TRAP POSITION FROM THE BIAS DEPENDENCE OF TELEGRAPH TIMES

1. Problem and data

Model cell: a SiO₂ gap of width L between the Cu filament stub left by reset and a counter-electrode. One trap in the gap captures and emits one electron, and the current switches between two levels. The stub injects electrons. Sought: the distance x of the trap from the stub, and the free energy needed to fill the trap at zero bias.

Conventions
• q > 0 is the elementary charge, k the Boltzmann constant.
• V > 0 is the potential of the counter-electrode (collector) minus that of the stub (injector), taken across the gap.
• τc: mean time spent empty, before a capture.
• τe: mean time spent filled, before an emission.

The following readings are made up for the exercise and rounded to three figures. Each mean is taken over N = 400 complete dwells.

V (V)      τc (ms)      τe (ms)
0.10      68.1      12.6
0.15      35.2      15.9
0.20      20.6      22.5
0.25      10.7      30.1
0.30      6.13      38.0

Also given for the exercise: T = 300 ± 2 K, the same at all biases, and L = 3.0 ± 0.2 nm. Every ± is one standard error. The biases are taken as exact.

2. Model

Premises
(a) The field in the gap is uniform.
(b) The trap exchanges electrons with the injector alone and is in equilibrium with it.
(c) Bias changes the filling free energy through the electrostatic energy of the added electron alone.

Step 1. The force on the electron points to the collector and has size qV/L. Moving the electron from the injector to x changes its energy by −qVx/L. With f = x/L, the free energy of filling, counted from the injector's chemical potential, is

ΔF(V) = ΔF₀ − q f V.

ΔF₀ contains the level, its degeneracy and any built-in potential.

Step 2. In the stationary state captures balance emissions:

(1 − p)/τc = p/τe, so p/(1 − p) = τe/τc,

where p is the probability that the trap is filled. Equilibrium with the injector gives p/(1 − p) = exp(−ΔF/kT). Hence

y ≡ ln(τc/τe) = (ΔF₀ − q f V)/kT,
dy/dV = −q x/(L k T).

The slope yields f without knowledge of L or ΔF₀.

Which electrode? The collector's chemical potential lies qV below the injector's. For a trap in equilibrium with the collector, the filling free energy is therefore ΔF₀ − q f V + qV, and the slope is +q(1 − f)/kT. For a trap inside the gap, the sign of the slope tells the two cases apart.

3. Counting error of one point

Premise: the dwells are independent and exponentially distributed, and all are resolved.

The sum of N dwells of mean τ is τG, where G has the gamma distribution of shape N. Its moments are

⟨G^s⟩ = Γ(N + s)/Γ(N).

The logarithm of this expression generates the cumulants of ln G. Its first two derivatives at s = 0 are

⟨ln G⟩ = ψ(N), var(ln G) = ψ₁(N),

with ψ the digamma and ψ₁ the trigamma function. The measured mean is τG/N. In y = ln τc − ln τe the offsets ψ(N) − ln N cancel, because N is the same for both times, and the variances add:

⟨y⟩ = ln(τc/τe) with the true times, σ_y² = 2ψ₁(N).

Here σ_y = 0.0708. It is the same at all five biases, so the points carry equal weight.

4. Inversion

Let n = 5, let V̄ and ȳ be the means over the points, and let S = Σ(Vᵢ − V̄)². Least squares for the line y = a + bV gives

b = Σ(Vᵢ − V̄) yᵢ / S, a = ȳ − b V̄.

The five values of y, in order of rising bias, are 1.687, 0.795, -0.088, -1.034 and -1.824. They give

b = −17.7 V⁻¹, a = 3.45.

The slope is negative by more than thirty of its standard errors σ_y/√S. Between the two cases of section 2, the data select equilibrium with the injector.

The sum of squared residuals, divided by σ_y², is 0.958. Its expectation for a straight line is n − 2 = 3. The scatter therefore gives no reason to enlarge σ_y.

Comparing the line with the model:

f = −b kT/q = 0.458
x = f L = 1.37 nm
ΔF₀ = a kT = 89.1 meV

Filled and empty states are equally probable where y = 0:

V½ = −a/b = 0.195 V.

Neither T nor L enters V½.

The plot below shows the five values of y against V, each from 400 dwells per mean time, with the fitted line extended to zero bias. The readings lie close to the falling line, which starts at a = ΔF₀/kT and crosses y = 0 at V½ = 0.195 V. Below this bias the trap is more often empty, above it more often filled.

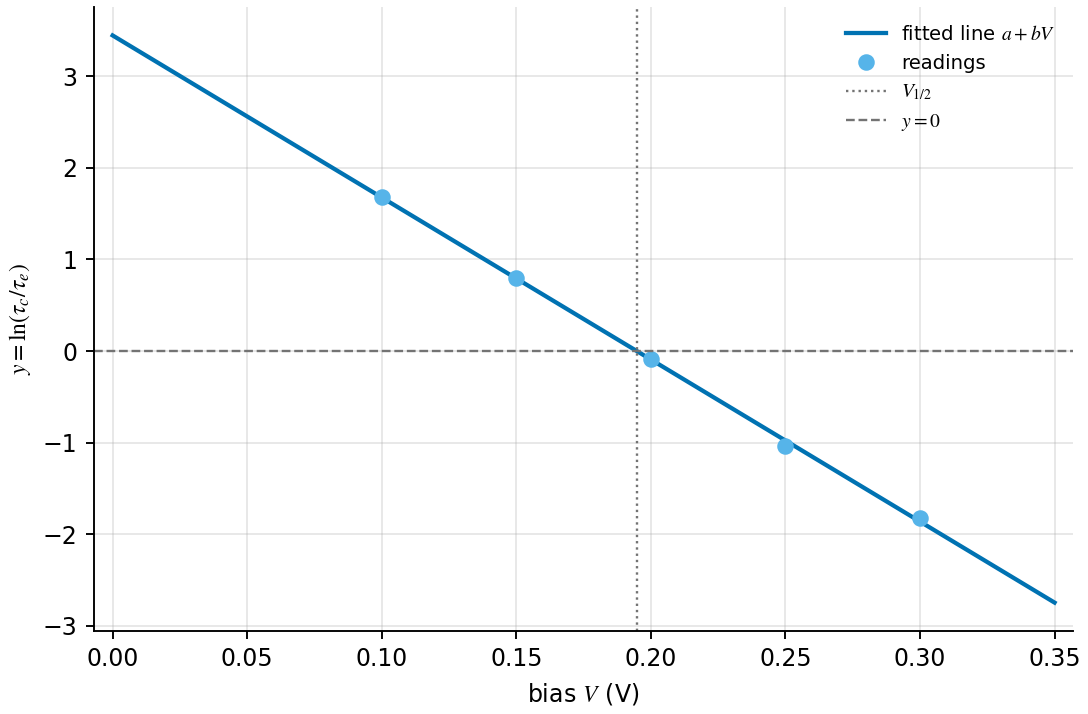

5. How the errors carry through

Position as a fraction. Write f as a weighted sum of the data:

f = −Σ wᵢ yᵢ, wᵢ = (kT/q)(Vᵢ − V̄)/S.

Independent errors σ_y give

σ_count = σ_y √(Σwᵢ²) = (kT/q) σ_y/√S = 0.0116.

Stretching all deviations Vᵢ − V̄ by a factor m divides σ_count by m. The temperature enters f as a factor, so to first order it adds f σ_T/T = 0.0031. The two sources are independent:

σ_f² = σ_count² + (f σ_T/T)², σ_f = 0.012.

Distance from the injector. From x = fL, to first order,

σ_x² = L² σ_f² + f² σ_L².

The terms L σ_f = 0.036 nm and f σ_L = 0.092 nm combine to σ_x = 0.10 nm. The gap width contributes the larger part.

Distance from the mid-plane. Let d = L/2 − x = L(½ − f). Then

σ_d² = L² σ_f² + (½ − f)² σ_L².

The factor before σ_L is now ½ − f instead of f, since an error in L moves the trap and the mid-plane together. The result is d = 0.127 ± 0.037 nm, towards the injector. This displacement exceeds three of its standard errors, although it is close in size to the error of x itself.

Filling free energy. Insert a = ȳ − bV̄ into ΔF₀ = a kT:

ΔF₀ = kT ȳ + q f V̄.

The counting errors of ȳ and b are uncorrelated because Σ(Vᵢ − V̄) = 0. At fixed a, ΔF₀ is proportional to T. Hence

σ_ΔF² = (kT σ_y)²/n + (q V̄ σ_count)² + (ΔF₀ σ_T/T)²,
σ_ΔF = 2.5 meV.

Bias of equal occupation. From V½ = V̄ − ȳ/b, to first order,

σ_V½ = (σ_y/|b|) √[1/n + (V½ − V̄)²/S] = 1.8 mV.

Rounding. A printed time τ with half-unit h in its last figure shifts ln τ by at most −ln(1 − h/τ). Let δᵢ be the sum of these bounds for the two times at bias Vᵢ. Then f shifts by at most

Σ |wᵢ| δᵢ = 0.0013,

which is less than a fifth of σ_f.

6. Error from a second electrode

Now relax premise (b). Let c₁ and e₁ be the capture and emission rates through the injector, and c₂ and e₂ those through the collector. Put u = ΔF(V)/kT, v = qV/kT and ρ = e₂/c₁. Detailed balance with each electrode separately gives

e₁ = c₁ exp(u), c₂ = e₂ exp(−u − v).

The total rates are 1/τc = c₁ + c₂ and 1/τe = e₁ + e₂, so

τc/τe = [exp(u) + ρ]/[1 + ρ exp(−u − v)].

To first order in ρ,

y = u + ρ exp(−u)[1 − exp(−v)].

The added term is positive for V > 0. For a ρ that is the same at all five biases, the fitted fraction becomes

f_fit = f − Gρ, G = Σ wᵢ exp(−uᵢ)[1 − exp(−vᵢ)].

With uᵢ taken from the fitted line, G = 0.762. Since G > 0, emission into the collector makes the trap appear too close to the injector. In this first-order estimate the shift equals σ_count at ρ = 0.015.

For equal tunnelling prefactors and equal amplitude decay constant κ on both sides, the ratio of collector coupling to injector coupling is exp[−2κ(L − 2x)]. It tends to 1 as x → L/2. Near mid-gap, distance alone does not secure premise (b). The premise is then a condition on the contacts, and the inferred position depends on it.

7. Result

Under premises (a) to (c):

x/L = 0.458 ± 0.012
x = 1.37 ± 0.10 nm from the injecting stub
ΔF₀ = 89.1 ± 2.5 meV
V½ = 194.7 ± 1.8 mV

The trap lies near mid-gap, on the injector's side. More dwells per bias reduce σ_count, but they leave the term f σ_L in the error of x unchanged. A smaller error of x below that term requires a better value of L.